\section{Power gain of parallel synchronized switching over a bridge rectifier}

A piezoelectric cantilever that vibrates with a prescribed displacement amplitude supplies a prescribed amount of charge in each half-cycle. Part of this charge reverses the voltage on the cantilever's own capacitance, and the rest reaches the rectifier. A switched inductor performs part of the reversal, so that at a given output voltage less of the charge is needed for it. This section derives the maximum power with and without the switch, and then the mechanical work that each circuit takes from the vibration.

\subsection{Premises and conventions}

The tip displacement is $u(t)$, and $v(t)$ is the voltage between the electrodes. The current $I$ that leaves the positive electrode obeys the linear relation
\begin{equation}
I=\alpha\,\dot u-C\,\dot v ,
\label{eq:piezo}
\end{equation}
where $\alpha>0$ is the electromechanical coupling coefficient and $C$ is the capacitance at fixed displacement. Dielectric loss and leakage are left out. The following premises hold throughout.

\begin{enumerate}
\item The displacement is sinusoidal with angular frequency $\omega$ and fixed amplitude $u_m$. The mechanical drive supplies whatever work the circuit extracts at this amplitude.
\item The rectifier is a full-wave bridge of ideal diodes without forward voltage or reverse current. Its output is held at a constant voltage $V>0$. The bridge therefore blocks while $|v|<V$ and clamps $|v|$ at $V$ while it conducts.
\item In the switched circuit, an inductor $L$ in series with a switch lies in parallel with the electrodes. The total series resistance of this path is $R$. The switch closes at each displacement extremum and opens when the inductor current first returns to zero.
\item The displacement is treated as frozen during this switching interval, and the interval is given zero length in the vibration cycle. The energy that controls the switch is not subtracted from the output.
\item The operation is periodic, and successive half-cycles are mirror images: the voltage and the current change sign from one to the next.
\end{enumerate}

With open electrodes and no switching, $I=0$ and Eq.~\eqref{eq:piezo} gives $C\dot v=\alpha\dot u$. For a voltage of zero mean, the zero-to-peak amplitude is
\begin{equation}
V_{\mathrm{oc}}=\frac{\alpha u_m}{C}.
\label{eq:voc}
\end{equation}
This amplitude is the measure of the source in all that follows. It is fixed because $u_m$ is fixed.

\subsection{Voltage inversion by the inductor}

Let the switch close at $t=0$, when $v=V$ and the inductor current $i_L$ is zero. Since the displacement is frozen, the capacitance discharges through the inductor alone:
\begin{equation}
C\dot v=-i_L,\qquad L\,\frac{\mathrm{d}i_L}{\mathrm{d}t}+R\,i_L=v .
\end{equation}
Elimination of $i_L$ gives
\begin{equation}
\ddot v+2a\dot v+\frac{v}{LC}=0,\qquad a=\frac{R}{2L},
\label{eq:ring}
\end{equation}
with $v(0)=V$ and $\dot v(0)=0$. Assume that the path is underdamped, $R<2\sqrt{L/C}$, and define
\begin{equation}
\omega_d=\sqrt{\frac{1}{LC}-a^2}.
\end{equation}
The solution that meets both initial conditions is
\begin{equation}
v(t)=V e^{-at}\left(\cos\omega_d t+\frac{a}{\omega_d}\sin\omega_d t\right).
\label{eq:ringsol}
\end{equation}
Its derivative is
\begin{equation}
\dot v(t)=-V\,\frac{a^2+\omega_d^2}{\omega_d}\,e^{-at}\sin\omega_d t .
\end{equation}
The current $i_L=-C\dot v$ first returns to zero at
\begin{equation}
t_i=\frac{\pi}{\omega_d},
\end{equation}
and the switch opens there. Equation~\eqref{eq:ringsol} then gives
\begin{equation}
v(t_i)=-gV,\qquad g=e^{-\pi a/\omega_d}.
\label{eq:g}
\end{equation}
The number $g$ is the voltage inversion factor. With the quality factor $Q=R^{-1}\sqrt{L/C}$ of the series path, $a/\omega_d=1/\sqrt{4Q^2-1}$, so that
\begin{equation}
g=\exp\left(-\frac{\pi}{\sqrt{4Q^2-1}}\right),\qquad 0<g<1 .
\label{eq:gQ}
\end{equation}
Between $0$ and $t_i$ the voltage falls monotonically from $V$ to $-gV$. Hence $|v|<V$ after the start, and the bridge blocks during the inversion.

\subsection{Charge delivered in a half-cycle}

Both circuits can be treated together. Consider the half-cycle in which the displacement rises from $-u_m$ to $u_m$, and write
\begin{equation}
u=-u_m\cos\theta,\qquad \theta=\omega t,\qquad 0\le\theta\le\pi .
\end{equation}
Let the voltage at the start of this half-cycle, after any switching, be $sV$. The preceding half-cycle ended with the bridge conducting at $v=-V$. Two cases are needed:
\begin{itemize}
\item Without the switch, the voltage is still $-V$, so $s=-1$.
\item With the switch, the inversion has changed $-V$ into $+gV$, so $s=g$.
\end{itemize}

At first the bridge blocks and $I=0$. Integration of Eq.~\eqref{eq:piezo}, with Eq.~\eqref{eq:voc}, gives
\begin{equation}
v(\theta)=sV+V_{\mathrm{oc}}(1-\cos\theta).
\label{eq:rise}
\end{equation}
The bridge begins to conduct at the angle $\theta_c$ where $v=V$:
\begin{equation}
\cos\theta_c=1-\frac{(1-s)V}{V_{\mathrm{oc}}}.
\label{eq:thetac}
\end{equation}
This angle lies before the next extremum if
\begin{equation}
(1-s)V<2V_{\mathrm{oc}} .
\label{eq:cond}
\end{equation}
If the inequality is violated, a half-cycle that starts at $sV$ cannot drive the voltage beyond $V$. No periodic state with conduction then exists, and the delivered power is zero.

From $\theta_c$ to $\pi$ the voltage is clamped at $V$. Hence $\dot v=0$, and the whole current $\alpha\dot u$ enters the bridge. Since $\dot u>0$ until $\theta=\pi$, conduction lasts until the extremum. The charge delivered is
\begin{equation}
\Delta q=\int_{\theta_c}^{\pi} C V_{\mathrm{oc}}\sin\theta\,\mathrm{d}\theta
= C V_{\mathrm{oc}}(1+\cos\theta_c).
\end{equation}
Insertion of Eq.~\eqref{eq:thetac} yields
\begin{equation}
\Delta q=2CV_{\mathrm{oc}}-C(1-s)V .
\label{eq:dq}
\end{equation}
The first term is the total charge $2\alpha u_m$ generated in the half-cycle. The second is the charge that raises the capacitance from $sV$ to $V$. The inversion reduces this second term from $2CV$ to $(1-g)CV$.

The voltage at the end is $V$, and the next half-cycle repeats the process with all signs reversed. The assumed periodic state is therefore consistent whenever Eq.~\eqref{eq:cond} holds.

\subsection{Maximum power}

The bridge delivers the energy $V\Delta q$ to its output in each half-period $\pi/\omega$. The mean power is
\begin{equation}
P_s(V)=\frac{\omega C}{\pi}\,V\left[2V_{\mathrm{oc}}-(1-s)V\right].
\label{eq:power}
\end{equation}
Completing the square gives
\begin{equation}
P_s(V)=\frac{\omega C}{\pi}\left[\frac{V_{\mathrm{oc}}^2}{1-s}
-(1-s)\left(V-\frac{V_{\mathrm{oc}}}{1-s}\right)^2\right].
\label{eq:square}
\end{equation}
Since $1-s>0$, the last term cannot raise the power. The maximum is reached at
\begin{equation}
V_{\mathrm{opt}}=\frac{V_{\mathrm{oc}}}{1-s},\qquad
P_{s,\max}=\frac{\omega C V_{\mathrm{oc}}^2}{\pi(1-s)} .
\label{eq:max}
\end{equation}
At this voltage $(1-s)V_{\mathrm{opt}}=V_{\mathrm{oc}}$, which satisfies Eq.~\eqref{eq:cond}. Equation~\eqref{eq:thetac} gives $\theta_c=\pi/2$: in either circuit at its optimum, conduction begins as the cantilever passes through its mean position.

For the bridge alone, $s=-1$ and
\begin{equation}
V_{\mathrm{b}}=\frac{V_{\mathrm{oc}}}{2},\qquad
P_{\mathrm{b}}=\frac{\omega C V_{\mathrm{oc}}^2}{2\pi}.
\label{eq:bridge}
\end{equation}
For parallel synchronized switching, $s=g$ and
\begin{equation}
V_{\mathrm{sw}}=\frac{V_{\mathrm{oc}}}{1-g},\qquad
P_{\mathrm{sw}}=\frac{\omega C V_{\mathrm{oc}}^2}{\pi(1-g)}.
\label{eq:switched}
\end{equation}
The ratio of the two maxima is the power gain
\begin{equation}
\boxed{\;G=\frac{P_{\mathrm{sw}}}{P_{\mathrm{b}}}=\frac{2}{1-g}\;}
\label{eq:gain}
\end{equation}
In the limit $g\to0$ the gain tends to 2. In this limit the switch removes the old charge but does not restore any voltage of the new polarity.

The gain in Eq.~\eqref{eq:gain} compares each circuit at its own optimum. If the output voltage of the switched circuit is instead left at $V_{\mathrm{oc}}/2$, Eq.~\eqref{eq:power} gives
\begin{equation}
\frac{P_g(V_{\mathrm{oc}}/2)}{P_{\mathrm{b}}}=\frac{3+g}{2},
\label{eq:samev}
\end{equation}
which is less than 2 for $g<1$. A gain above 2 therefore requires a change of output voltage.

The required load follows from the mean output current. At either optimum, Eq.~\eqref{eq:dq} gives $\Delta q=CV_{\mathrm{oc}}$, so the mean current is $\omega CV_{\mathrm{oc}}/\pi$. A resistor that carries this current at $V_{\mathrm{opt}}$, with the output voltage smoothed to a constant, has the value
\begin{equation}
R_{\mathrm{opt}}=\frac{\pi}{\omega C(1-s)} .
\label{eq:load}
\end{equation}
The optimum resistance thus rises by the same factor $2/(1-g)$ as the power. The mean current is equal in the two optima, and the gain comes entirely from the higher voltage.

\subsection{Mechanical work and inversion loss}

Fixed displacement does not mean fixed mechanical input. For a reciprocal transducer, the electrical force that opposes the motion is $\alpha v$, and the work extracted from the vibration in a half-cycle is $\int\alpha v\,\mathrm{d}u$. Before conduction, $\alpha\,\mathrm{d}u=C\,\mathrm{d}v$. During conduction, $v=V$. Hence
\begin{equation}
W=\int_{sV}^{V}Cv\,\mathrm{d}v+V\Delta q
=\frac{1}{2}CV^2(1-s^2)+V\Delta q .
\label{eq:work}
\end{equation}
The second term is the delivered energy. For the bridge alone the first term vanishes, so all extracted work reaches the output. For the switched circuit the first term is
\begin{equation}
W_R=\frac{1}{2}CV^2(1-g^2).
\label{eq:loss}
\end{equation}
This equals the decrease in capacitor energy as the voltage passes from magnitude $V$ to magnitude $gV$. The inductor current is zero at both ends of the inversion, so the inductor retains no energy and $W_R$ is dissipated in $R$. The energy balance of the cycle is closed.

At $V=V_{\mathrm{sw}}$, multiplication of Eq.~\eqref{eq:loss} by the rate $\omega/\pi$ of half-cycles gives the dissipated power
\begin{equation}
P_R=\frac{\omega C V_{\mathrm{oc}}^2}{2\pi}\,\frac{1+g}{1-g}.
\label{eq:pr}
\end{equation}
The fraction of extracted mechanical power that reaches the output is therefore
\begin{equation}
\eta=\frac{P_{\mathrm{sw}}}{P_{\mathrm{sw}}+P_R}=\frac{2}{3+g}.
\label{eq:eta}
\end{equation}
The switched circuit delivers more power at the fixed amplitude because it extracts more work, while it converts a smaller fraction of that work than the ideal bridge. The ratio of extracted powers is $G/\eta=(3+g)/(1-g)$. The drive must supply this increase for the premise of equal amplitudes to hold.

\subsection{Approach to the periodic state}

Suppose that the capacitance is uncharged at a displacement extremum and that the output is already held at $V$. Let $w_n$ be the voltage magnitude at the end of the $n$th half-cycle, before the next inversion. Since Eq.~\eqref{eq:ring} is linear, an inversion multiplies any initial magnitude by $g$. Until the bridge conducts,
\begin{equation}
w_n=g\,w_{n-1}+2V_{\mathrm{oc}},\qquad w_0=0 .
\end{equation}
Repeated substitution produces a geometric sum:
\begin{equation}
w_n=2V_{\mathrm{oc}}\sum_{k=0}^{n-1}g^k
=2V_{\mathrm{oc}}\,\frac{1-g^n}{1-g}.
\label{eq:start}
\end{equation}
At $V=V_{\mathrm{sw}}$ conduction begins in the first half-cycle for which this expression exceeds $V_{\mathrm{oc}}/(1-g)$, that is, for which
\begin{equation}
g^n<\frac{1}{2}.
\label{eq:startcond}
\end{equation}
Such an $n$ exists because $g<1$. The clamp then sets the final voltage to $V$, and the periodic state derived above follows.

\subsection{Illustration: a ScAlN cantilever with an integrated switch}

Consider a model ScAlN cantilever driven at 300 Hz. Its capacitance is assumed to be $C=$ 1 nF, and its open-circuit amplitude at the prescribed displacement is assumed to be $V_{\mathrm{oc}}=$ 2 V. The switched path has an assumed inductance of 10 mH and an assumed total series resistance of 500 $\Omega$, which includes the integrated switch. The results below belong to this model.

The quality factor of the path is $Q=$ 6.32, and Eq.~\eqref{eq:gQ} gives $g=$ 0.779. The inversion takes $t_i=$ 9.97 $\mu$s, less than one hundredth of a mechanical half-period. If the cantilever continued its sinusoidal motion from the extremum during this time, it would generate the fraction
\begin{equation}
\frac{1-\cos\omega t_i}{2}
\end{equation}
of the half-cycle charge $2CV_{\mathrm{oc}}$. This fraction is 8.82 × 10⁻⁵, and the frozen-displacement premise sets it to zero.

Equations~\eqref{eq:bridge}, \eqref{eq:switched} and \eqref{eq:load} give the two optima:

\begin{center}
\begin{tabular}{lccc}
\hline
Circuit & Output voltage (V) & Load ($\Omega$) & Power ($\mu$W)\\
\hline
Bridge alone & 1 & 8.33 × 10⁵ & 1.20\\
Switched inductor & 9.07 & 7.56 × 10⁶ & 10.9\\
\hline
\end{tabular}
\end{center}

The power gain is $G=$ 9.07. By Eq.~\eqref{eq:pr}, the inversion path dissipates 9.68 $\mu$W, so the switched circuit extracts 20.6 $\mu$W from the vibration and delivers the fraction $\eta=$ 0.529. From an uncharged start, Eq.~\eqref{eq:startcond} is first met at $n=3$, and the bridge begins to conduct in the third half-cycle.

The switched circuit reaches its higher maximum only at a much higher output voltage, while at the optimum voltage of the bridge alone, 1 V, it delivers less than twice the power of the bridge. Each curve falls to zero at twice its optimum voltage, beyond which the bridge no longer conducts. Plotted is the mean power of Eq.~\eqref{eq:power} against the output voltage for $s=-1$ and $s=g$, with the drive frequency fixed at 300 Hz, $C=$ 1 nF, $V_{\mathrm{oc}}=$ 2 V and $g=$ 0.779.

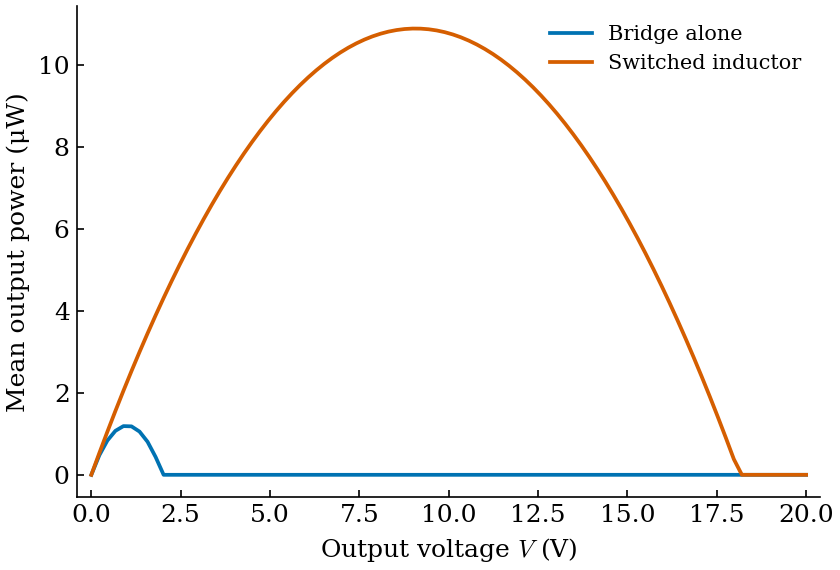

